Free energy of lamellae stretched or compressed by a guide pitch

A guide of pitch P that holds n lamellar periods sets the period to P/n. If the block copolymer has a different bulk period L0, each chain pays free energy. With x = P/(nL0) the free energy per chain is

F = (F0/3)(x² + 2/x),

where F0 is its minimum, reached at x = 1. For a small strain ε = x − 1 the cost is F − F0 ≈ F0ε². This page derives both results, finds which n a given pitch favours, and works through one example.

1. Premises and conventions

(a) The copolymer is a symmetric AB diblock. A chain has N segments, half of them in each block. Both kinds of segment have volume v and statistical length a. The melt is incompressible, so a chain occupies the volume Nv.

(b) The lamellae stand upright in a film of uniform thickness. One period L consists of one A domain and one B domain, each of width L/2, and contains two A/B interfaces.

(c) Segregation is strong: the A/B interfaces are sharp, every junction between blocks sits at an interface, and the interfacial tension γ does not depend on L.

(d) Each block is a Gaussian chain, stretched uniformly from its interface to the mid-plane of its domain.

(e) The guide fixes the total width of n periods at P. Its direct attraction to the polymer is counted separately, in section 7.

Energies are Helmholtz free energies per chain at temperature T, and k is Boltzmann's constant. Terms that do not depend on L are dropped. The top and bottom surfaces of the film belong to this group: for every L, half of each surface is covered by A and half by B.

Dropping constants fixes the meaning of F0. It is the sum of the stretching and interfacial energies at the bulk period. A constant added to F would cancel in F − F0, but it must not be added to the F0 that stands as a prefactor.

2. The two energies that depend on the period

Stretching. For a Gaussian chain of M segments, the end-to-end distance z along one axis has a probability density proportional to exp[−3z²/(2Ma²)], with variance Ma²/3. The free energy is −kT times the logarithm of this density. Measured from z = 0 it is

3kTz²/(2Ma²).

A block has M = N/2 segments and reaches from the interface to the domain's mid-plane. Since the domain is L/2 wide, z = L/4. The two blocks of a chain together cost

F_el = 3kT(L/4)²/[(N/2)a²] = 3kTL²/(8Na²).   (1)

Interface. Take a piece of one lamellar period with unit area in the lamellar plane. Its volume is L, so it holds L/(Nv) chains. They are shared by two interfaces of unit area each. The interfacial area per chain is therefore

Σ = 2/[L/(Nv)] = 2Nv/L,

and the interfacial energy per chain is

F_int = γΣ = 2γNv/L.   (2)

A wider period stretches the chains more but gives each chain less interface. The sum of (1) and (2) has the form

F(L) = AL² + B/L,  A = 3kT/(8Na²),  B = 2γNv.   (3)

Both A and B are positive and independent of L.

3. The bulk period

Without a guide, L takes the value that minimises F. The first derivative is

dF/dL = 2AL − B/L².

It vanishes at

L0³ = (B/A)/2.   (4)

The second derivative, 2(A + B/L³), is positive for every L > 0. The stationary point is therefore the single minimum.

Equation (4) gives B = 2AL0³. Inserting this into (3) at L = L0 yields

F0 = AL0² + 2AL0² = 3AL0².   (5)

At the bulk period, stretching thus supplies one third of F0 and the interface two thirds. With A from (3),

F0/(kT) = 9L0²/(8Na²).   (6)

Equation (4) also ties the interfacial tension to the bulk period:

γ/(kT) = AL0³/(NvkT) = 3L0³/(8N²a²v).   (7)

Once L0, N, a and v are chosen, γ is no longer a free parameter.

4. The guide spreads the strain evenly

The guide fixes the sum of the n periods, L₁ + L₂ + … + Lₙ = P, but not each period by itself. It remains to show that equal periods have the lowest energy.

Per unit area of the lamellar plane, period i holds Li/(Nv) chains, each with energy F(Li). The energy of all n periods is

(1/Nv) Σi Li F(Li) = (1/Nv) Σi (ALi³ + B).

The total number of chains, P/(Nv), is the same for every division of P. The B terms add up to nB for every division as well. Only the sum of the cubes can change.

Let λ = P/n be the mean period. For each Li,

Li³ − λ³ − 3λ²(Li − λ) = (Li − λ)²(Li + 2λ) ≥ 0.   (8)

Now sum (8) over i. The linear terms cancel because the deviations Li − λ add up to zero. What remains is

Σi Li³ ≥ nλ³,

with equality when every Li equals λ. The state of lowest energy at fixed n therefore has

L = P/n.   (9)

5. The free energy as a function of pitch

Define the ratio of the imposed period to the bulk period:

x = L/L0 = P/(nL0).

Values x > 1 mean stretched domains and x < 1 compressed domains. Put L = xL0 and B = 2AL0³ into (3):

F = AL0²x² + 2AL0³/(xL0) = AL0²(x² + 2/x).

By (5), AL0² = F0/3. Hence

F = (F0/3)(x² + 2/x).   (10)

The parameters of the chain now enter through F0 and L0 alone. The steps from (3) to (10) used A and B as positive constants and did not use their particular values. Any other model in which stretching costs AL² and the interface costs B/L gives the same function of x.

To obtain the cost of the misfit, subtract F0:

F − F0 = (F0/3)(x² + 2/x − 3) = (F0/3)(x³ − 3x + 2)/x.

The cubic has a double root at x = 1 and factors as (x − 1)²(x + 2). Therefore

F − F0 = F0(x − 1)²(x + 2)/(3x).   (11)

Every factor on the right is non-negative for x > 0. A misfit in either direction raises the energy.

6. Small strain

Write x = 1 + ε. For |ε| < 1 the two terms in (10) are

x² = 1 + 2ε + ε²,
2/x = 2 − 2ε + 2ε² − 2ε³ + …

The linear terms cancel, as they must at a minimum. The quadratic terms add up to 3ε², and the prefactor F0/3 turns this into

F − F0 = F0[ε² − (2/3)ε³ + …].   (12)

To leading order the cost is F0ε². As a spring law, (1/2)Kε², this corresponds to a stiffness K = 2F0 per chain.

The closed form (11) shows how far the quadratic law is off. Dividing (11) by F0ε² gives

(F − F0)/(F0ε²) = (3 + ε)/[3(1 + ε)] = 1 − 2ε/[3(1 + ε)].   (13)

For compression, ε < 0, this ratio is greater than 1, and the quadratic law underestimates the cost. For stretching, ε > 0, it is smaller than 1, and the quadratic law overestimates the cost. At equal |ε| < 1, compression is thus more expensive than stretching.

How does the quadratic law fail as the strain grows? The plot shows the misfit cost (F − F0)/F0 against ε, from the closed form (11) and from the quadratic law; in units of F0 no chain parameter is left to fix. The curves merge around ε = 0 and separate on both sides, the closed form lying above the quadratic law under compression and below it under stretching.

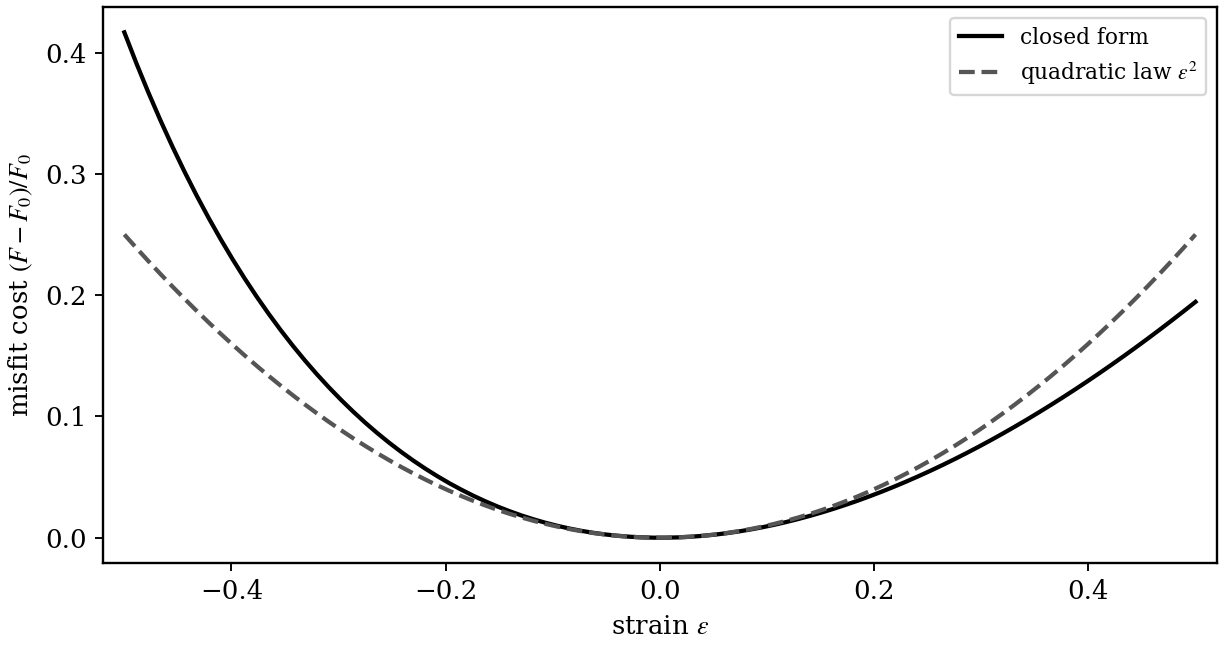

7. Which n the pitch favours, and what the guide must supply

The same pitch can hold different numbers of periods. Suppose that the guide's attraction to the film is equal for the values of n under comparison. The favoured n then has the lowest energy (10). With p = P/L0 and x = p/n,

Fₙ = (F0/3)(p²/n² + 2n/p).

Adding one more period changes the energy per chain by

Fₙ₊₁ − Fₙ = (F0/3)[2/p − p²(2n + 1)/(n²(n + 1)²)].   (14)

This difference is positive when p < pₙ, where

pₙ³ = 2n²(n + 1)²/(2n + 1).   (15)

If n is treated as a continuous variable, the second derivative of Fₙ is (F0/3)(6p²/n⁴), which is positive. The differences (14) therefore increase with n, and comparing neighbours is enough to find the minimum among all integers. For n ≥ 2, the n-fold state is favoured when

pₙ₋₁ < P/L0 < pₙ.   (16)

For n = 1 the lower limit is absent.

The guide must also pay for the strain. Compare two states of the film: one locked to the guide with period P/n, and one unlocked with the bulk period L0. Let the guide lower the energy of the locked state by w per chain, relative to the unlocked one. The locked state has the lower total energy when

w > F − F0.   (17)

In the quadratic approximation this reads |ε| < √(w/F0). The tolerated misfit grows with the square root of the guide's strength.

8. Example: a twofold guide for a PS-b-P2VP type lamella

Take a model copolymer of the PS-b-P2VP kind (polystyrene and polyvinylpyridine blocks) with high χ, the parameter of repulsion between unlike segments. It is treated here as strongly segregated and symmetric. The bulk period is L0 = 20 nm, the guide pitch is P = 38 nm, and n = 2.

The chain parameters are assumed: N = 200 segments, a = 0.7 nm and v = 0.15 nm³. The energies below are results for this model.

Strain. The imposed period is P/n = 19 nm. Hence x = 0.950 and ε = −0.0500. The domains are compressed.

Choice of n. By (15) and (16), two periods are favoured for pitches between p₁L0 = 27.7 nm and p₂L0 = 48.7 nm. The given pitch lies in this window.

Energy scale. Equation (6) gives F0 = 4.59 kT per chain. The interfacial tension that belongs to these parameters follows from (7) and is 1.02 kT per nm².

Cost of the misfit. Compression changes the two parts of the energy in opposite directions:

Stretching, (F0/3)(x² − 1): −0.149 kT
Interface, (2F0/3)(1/x − 1): 0.161 kT
Sum, F − F0 from (11): 0.0119 kT
Quadratic law, F0ε²: 0.0115 kT

The chains relax, but the additional interface costs more than this relaxation returns. The closed form lies 3.51 % above the quadratic law, in line with (13) for ε < 0.

Other numbers of periods. On the same pitch, (11) gives these costs per chain:

n = 1: x = 1.90, F − F0 = 2.54 kT
n = 2: x = 0.950, F − F0 = 0.0119 kT
n = 3: x = 0.633, F − F0 = 0.856 kT

The twofold state has the lowest cost of the three.

Cost of a guide cell. The cost per chain is smaller than kT, but all chains in the locked region pay it together. Consider one guide pitch of a film with an assumed thickness of 30 nm, along an assumed line length of 100 nm. This cell holds P × length × thickness/(Nv) = 3800 chains. Their total misfit energy is 45.2 kT, which is greater than kT.

By (17), the guide must lower the energy by more than 0.0119 kT per chain, or 45.2 kT for this cell, to make the twofold locked state more stable than the unlocked film.